# Solution key: free-molecular heat transfer between two partly accommodating surfaces

## Problem and conventions

Helium fills the gap between the back of a wafer (plate 1, temperature $T_1$) and an electrostatic chuck (plate 2, temperature $T_2$). The plates are parallel, flat and wide compared with their separation $L$. Molecules cross the gap without colliding with one another. Derive the heat flux by two methods, state what each assumes, and evaluate it for a model gap.

The result to be shown, to first order in $T_1-T_2$, is

$$q=a_e\,p\,\frac{\gamma+1}{\gamma-1}\sqrt{\frac{k}{8\pi mT}}\,(T_1-T_2),\qquad a_e=\frac{a_1a_2}{a_1+a_2-a_1a_2}.$$

Conventions:

- $q$ is the energy per area and time carried by the gas, positive from plate 1 to plate 2.
- $T=(T_1+T_2)/2$, $n$ is the number density in the gap, and $p=nkT$.
- $m$ is the molecular mass, $k$ the Boltzmann constant and $\gamma$ the ratio of heat capacities at constant pressure and constant volume.
- $a_1$ and $a_2$ are energy accommodation coefficients, with $0<a_i\le 1$. They refer to the total energy of a molecule, translational and internal.
- $\Gamma$ is the number of molecules striking unit area of one plate per unit time.

The gas is ideal and classical in its translational motion. Its internal energy, if any, is independent of its velocity at equilibrium.

## Route 1: energy balance of two streams (9 marks)

**Step 1: balance at the plates.** In the steady state no molecules accumulate on either plate, so the streams in the two directions carry the same number flux $\Gamma$. Let $\varepsilon_+$ be the mean energy of a molecule travelling from plate 1 to plate 2, and $\varepsilon_-$ that of a molecule travelling back. Both means are taken over molecules crossing a plane, not over molecules in a volume. Without collisions in the gap, each mean is the same at both ends of its flight. Hence

$$q=\Gamma(\varepsilon_+-\varepsilon_-).$$

Let $e(T_i)$ be the mean energy per molecule in a stream leaving plate $i$ in full equilibrium with it. The accommodation coefficient is defined by

$$a_i=\frac{\varepsilon_{\rm in}-\varepsilon_{\rm out}}{\varepsilon_{\rm in}-e(T_i)}.$$

At plate 1 the incoming mean is $\varepsilon_-$ and the outgoing mean is $\varepsilon_+$. At plate 2 the roles are exchanged. With $D=\varepsilon_+-\varepsilon_-$ the two definitions give

$$D=a_1\,[e(T_1)-\varepsilon_-],\qquad D=a_2\,[\varepsilon_+-e(T_2)].$$

**Step 2: elimination of the stream energies.** Rearranged, these equations are

$$e(T_1)=\varepsilon_-+\frac{D}{a_1},\qquad e(T_2)=\varepsilon_+-\frac{D}{a_2}.$$

Subtraction gives

$$e(T_1)-e(T_2)=D\left(\frac1{a_1}+\frac1{a_2}-1\right)=\frac{D}{a_e}.$$

The term $-1$ comes from $\varepsilon_--\varepsilon_+=-D$. The heat flux is therefore

$$q=a_e\,\Gamma\,[e(T_1)-e(T_2)].$$

**Step 3: energy carried by an equilibrium stream.** The number of molecules crossing a plane is weighted by the normal velocity $v_z=v\cos\vartheta$. With the volume element $v^2\,dv\,\sin\vartheta\,d\vartheta\,d\varphi$, the speed distribution in the stream is proportional to $v^3e^{-mv^2/2kT}$, and the angular factor separates. The substitution $s=mv^2/2kT$ gives the mean translational energy

$$\frac{\int_0^\infty \tfrac12mv^5e^{-mv^2/2kT}\,dv}{\int_0^\infty v^3e^{-mv^2/2kT}\,dv}
=kT\,\frac{\int_0^\infty s^2e^{-s}\,ds}{\int_0^\infty s\,e^{-s}\,ds}=2kT.$$

The internal energy is not weighted by velocity and has its ordinary equilibrium mean. If $c_{\rm int}$ is the internal heat capacity per molecule, then

$$\frac{de}{dT}=2k+c_{\rm int}.$$

The heat capacity per molecule at constant volume is $c_v=\tfrac32k+c_{\rm int}$. For an ideal gas $\gamma=(c_v+k)/c_v$, so $c_v=k/(\gamma-1)$. It follows that

$$\frac{de}{dT}=c_v+\frac k2=\frac{k}{\gamma-1}+\frac k2=\frac{k}{2}\,\frac{\gamma+1}{\gamma-1}.$$

**Step 4: impingement rate.** At equilibrium the one-dimensional Maxwell distribution gives

$$\Gamma=n\int_0^\infty v_z\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_z^2/2kT}\,dv_z
=n\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}}.$$

For unequal plates $\Gamma$ differs from this value by a term of first order in $T_1-T_2$. Since $\Gamma$ multiplies an energy difference that is itself of first order, the correction enters $q$ at second order.

**Step 5: assembly.** To first order,

$$q=a_e\,\frac{p}{\sqrt{2\pi mkT}}\;\frac k2\,\frac{\gamma+1}{\gamma-1}\,(T_1-T_2).$$

Because $\dfrac{k}{2\sqrt{2\pi mkT}}=\sqrt{\dfrac{k^2}{8\pi mkT}}=\sqrt{\dfrac{k}{8\pi mT}}$, this is the stated result.

## Route 2: exchange symmetry of molecular histories (9 marks)

This route follows one molecule through its collisions. It obtains the conductance from the energy fluctuations of emitted molecules, without solving for the stream energies.

**Step 1: wall model.** At each collision with plate $i$, one of two things happens:

- With probability $a_i$ the molecule thermalises. It leaves with a velocity and an internal state drawn from the equilibrium stream at $T_i$.
- With probability $1-a_i$ it reflects specularly and keeps its speed and internal state.

The choice does not depend on the molecule's state. An incoming mean energy $\varepsilon_{\rm in}$ becomes $(1-a_i)\varepsilon_{\rm in}+a_ie(T_i)$, so this $a_i$ agrees with the definition in Route 1.

**Step 2: which histories carry heat.** Consider the energy $E$ received at one thermalisation. The molecule keeps it until the next thermalisation. If both events occur at the same plate, that plate gives out $E$ and takes back $E$, and nothing is transferred. If they occur at different plates, $E$ is transferred.

After a transfer from 1 to 2, the molecule was last thermalised at plate 2. The next transfer must therefore run from 2 to 1. Transfers alternate in direction, and each successive pair delivers to plate 2 the net energy

$$R=E_a-E_b,$$

where $E_a$ was received at plate 1 and $E_b$ at plate 2. Since thermalisation is independent of energy, $E_a$ and $E_b$ are independent and have the unmodified emission distributions of their plates. If $\nu$ is the number of such pairs per area and time, the renewal-reward theorem gives $q=\nu\langle R\rangle$. Its conditions are a finite mean $R$ and a finite mean time per pair; Step 3 supplies the finite flight time.

**Step 3: rate of transfers.** To leading order $\nu$ can be evaluated at equal temperatures. In an equilibrium stream the normal velocity has the density $(mv_z/kT)\,e^{-mv_z^2/2kT}$, so the mean flight time is

$$L\left\langle\frac1{v_z}\right\rangle=L\int_0^\infty\frac{m}{kT}\,e^{-mv_z^2/2kT}\,dv_z=L\sqrt{\frac{\pi m}{2kT}}.$$

There are $nL$ molecules per area, and each strikes a given plate once in two flights. Thus

$$\Gamma=\frac{nL}{2L\sqrt{\pi m/2kT}}=n\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}}.$$

Thermalised molecules leave plate 1 at the rate $a_1\Gamma$. Such a molecule thermalises at plate 2 on its first arrival with probability $a_2$. Each further attempt requires one reflection at plate 2 and one at plate 1. The probability of thermalising at plate 2 before doing so at plate 1 is the geometric series

$$P_{12}=a_2\sum_{j=0}^{\infty}\big[(1-a_1)(1-a_2)\big]^j
=\frac{a_2}{a_1+a_2-a_1a_2}.$$

Consequently

$$\nu=a_1\Gamma P_{12}=a_e\Gamma.$$

**Step 4: mean energy per pair from an exchange symmetry.** Let $\beta_i=1/kT_i$. The energy of a molecule emitted by plate $i$ has the density $g(E)e^{-\beta_iE}/Z(\beta_i)$. The weight $g$ contains the density of states and the factor $v_z$, and is the same function for both plates. Comparing a pair $(E_a,E_b)$ with the exchanged pair $(E_b,E_a)$ gives the ratio of probabilities

$$\frac{e^{-\beta_1E_a-\beta_2E_b}}{e^{-\beta_1E_b-\beta_2E_a}}=e^{\Delta\beta\,R},\qquad \Delta\beta=\beta_2-\beta_1.$$

The distribution $P(R)$ of the net energy thus obeys $P(R)=e^{\Delta\beta R}P(-R)$. Multiplication by $R\,e^{-\Delta\beta R}$ and integration give

$$\langle R\,e^{-\Delta\beta R}\rangle=\int R\,P(-R)\,dR=-\langle R\rangle .$$

Therefore

$$\langle R\rangle=\tfrac12\big\langle R\,(1-e^{-\Delta\beta R})\big\rangle
=\tfrac12\,\Delta\beta\,\langle R^2\rangle_0+O(\Delta\beta^2),$$

where the subscript 0 denotes equal temperatures. There $E_a$ and $E_b$ are independent with a common variance $\sigma^2$, so $\langle R^2\rangle_0=2\sigma^2$. Since $\Delta\beta=(T_1-T_2)/(kT_1T_2)$, to first order

$$\langle R\rangle=\frac{\sigma^2}{kT^2}\,(T_1-T_2).$$

**Step 5: energy variance of emitted molecules.** The translational factor of $Z$ is proportional to $\int_0^\infty v^3e^{-\beta mv^2/2}\,dv\propto\beta^{-2}$. Its contribution to the variance is

$$\frac{d^2}{d\beta^2}\ln\beta^{-2}=\frac{2}{\beta^2}=2k^2T^2.$$

The internal states are canonically distributed and contribute $kT^2c_{\rm int}$. The two parts are independent, so

$$\frac{\sigma^2}{kT^2}=2k+c_{\rm int}=\frac k2\,\frac{\gamma+1}{\gamma-1},$$

where the last form uses $c_{\rm int}=k/(\gamma-1)-\tfrac32k$.

**Step 6: assembly.**

$$q=\nu\langle R\rangle=a_e\,\frac{p}{\sqrt{2\pi mkT}}\;\frac k2\,\frac{\gamma+1}{\gamma-1}\,(T_1-T_2)
=a_e\,p\,\frac{\gamma+1}{\gamma-1}\sqrt{\frac{k}{8\pi mT}}\,(T_1-T_2).$$

## What each route assumes (3 marks)

**Both routes** assume a steady state, wide parallel plates, an ideal gas without collisions in the gap, and a first-order expansion in $T_1-T_2$. At equal plate temperatures the gas is in equilibrium, and its streams change smoothly when a temperature difference is applied.

**Route 1** assumes that $a_1$ and $a_2$ are the energy accommodation coefficients for the streams present in the gap. It does not specify how an individual molecule exchanges energy with a plate. It needs the mean energy of an equilibrium stream, but not the detailed velocity distribution of the partly accommodated streams.

**Route 2** assumes a definite wall mechanism: complete thermalisation or specular reflection, chosen independently of the molecule's state and of its earlier collisions. In return, it follows each transferred energy and links the heat flux to equilibrium fluctuations.

## Evaluation for a model backside gap (4 marks)

Take a wafer at 340 K, a chuck at 330 K and helium at 600 Pa. The atomic mass is 4.0026 amu. The atoms are treated as structureless, so $c_{\rm int}=0$ and $\gamma=5/3$. The accommodation coefficients are assumed to be 0.4 for the wafer and 0.6 for the chuck. The gap is assumed to be 2000 nm wide, and the hard-sphere diameter for collisions between atoms is assumed to be 0.2 nm.

**Collision criterion.** The equilibrium hard-sphere mean free path is

$$\lambda=\frac{kT}{\sqrt2\,\pi d^2p},$$

with $d$ the collision diameter. Here $\lambda/L=$ 21.7, so the model gap is narrow compared with the mean free path.

**Heat flux.** For $\gamma=5/3$ the factor $(\gamma+1)/(\gamma-1)$ equals 4. Define the heat transfer coefficient $h=q/(T_1-T_2)$. The model gives:

| Quantity | Value |
|---|---|
| Mean temperature $T$ | 335 K |
| Impingement rate $\Gamma$ | 4.32 × 10²⁵ m⁻² s⁻¹ |
| Effective coefficient $a_e$ | 0.316 |
| Mean net energy per transfer pair $\langle R\rangle$ | 1.72 meV |
| Heat flux $q$ | 3760 W m⁻² |
| Heat transfer coefficient $h$ | 376 W m⁻² K⁻¹ |
| $h$ for $a_1=a_2=1$, other inputs unchanged | 1190 W m⁻² K⁻¹ |

**Effect of the wafer surface.** From $1/a_e=1/a_1+1/a_2-1$, at fixed $a_2$,

$$\frac{d\ln q}{d\ln a_1}=\frac{a_e}{a_1}=\frac{a_2}{a_1+a_2-a_1a_2}.$$

For the model surfaces this is 0.789. The corresponding value for the chuck coefficient is 0.526. A small relative change in the wafer coefficient therefore changes the heat flux more than the same relative change in the chuck coefficient. The heat flux is proportional to $p$ and independent of $L$ under the stated collisionless premise.

The heat transfer coefficient rises in proportion to $a_1$ when the chuck accommodates fully, but levels off increasingly as $a_2$ becomes smaller. The curves show $h$ against the wafer coefficient $a_1$ for three values of $a_2$, with helium at 600 Pa and the plates held at 340 K and 330 K.

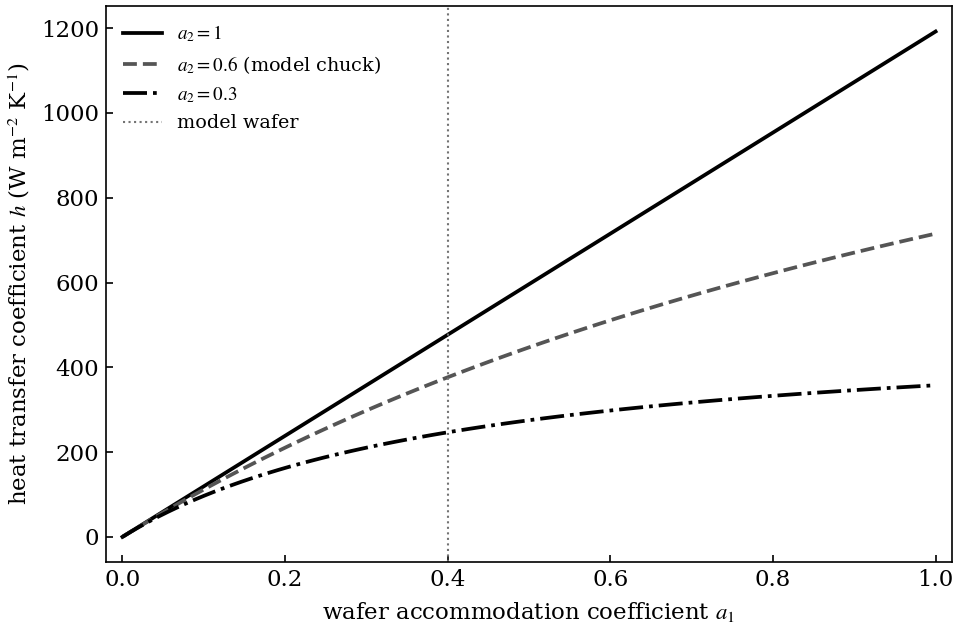

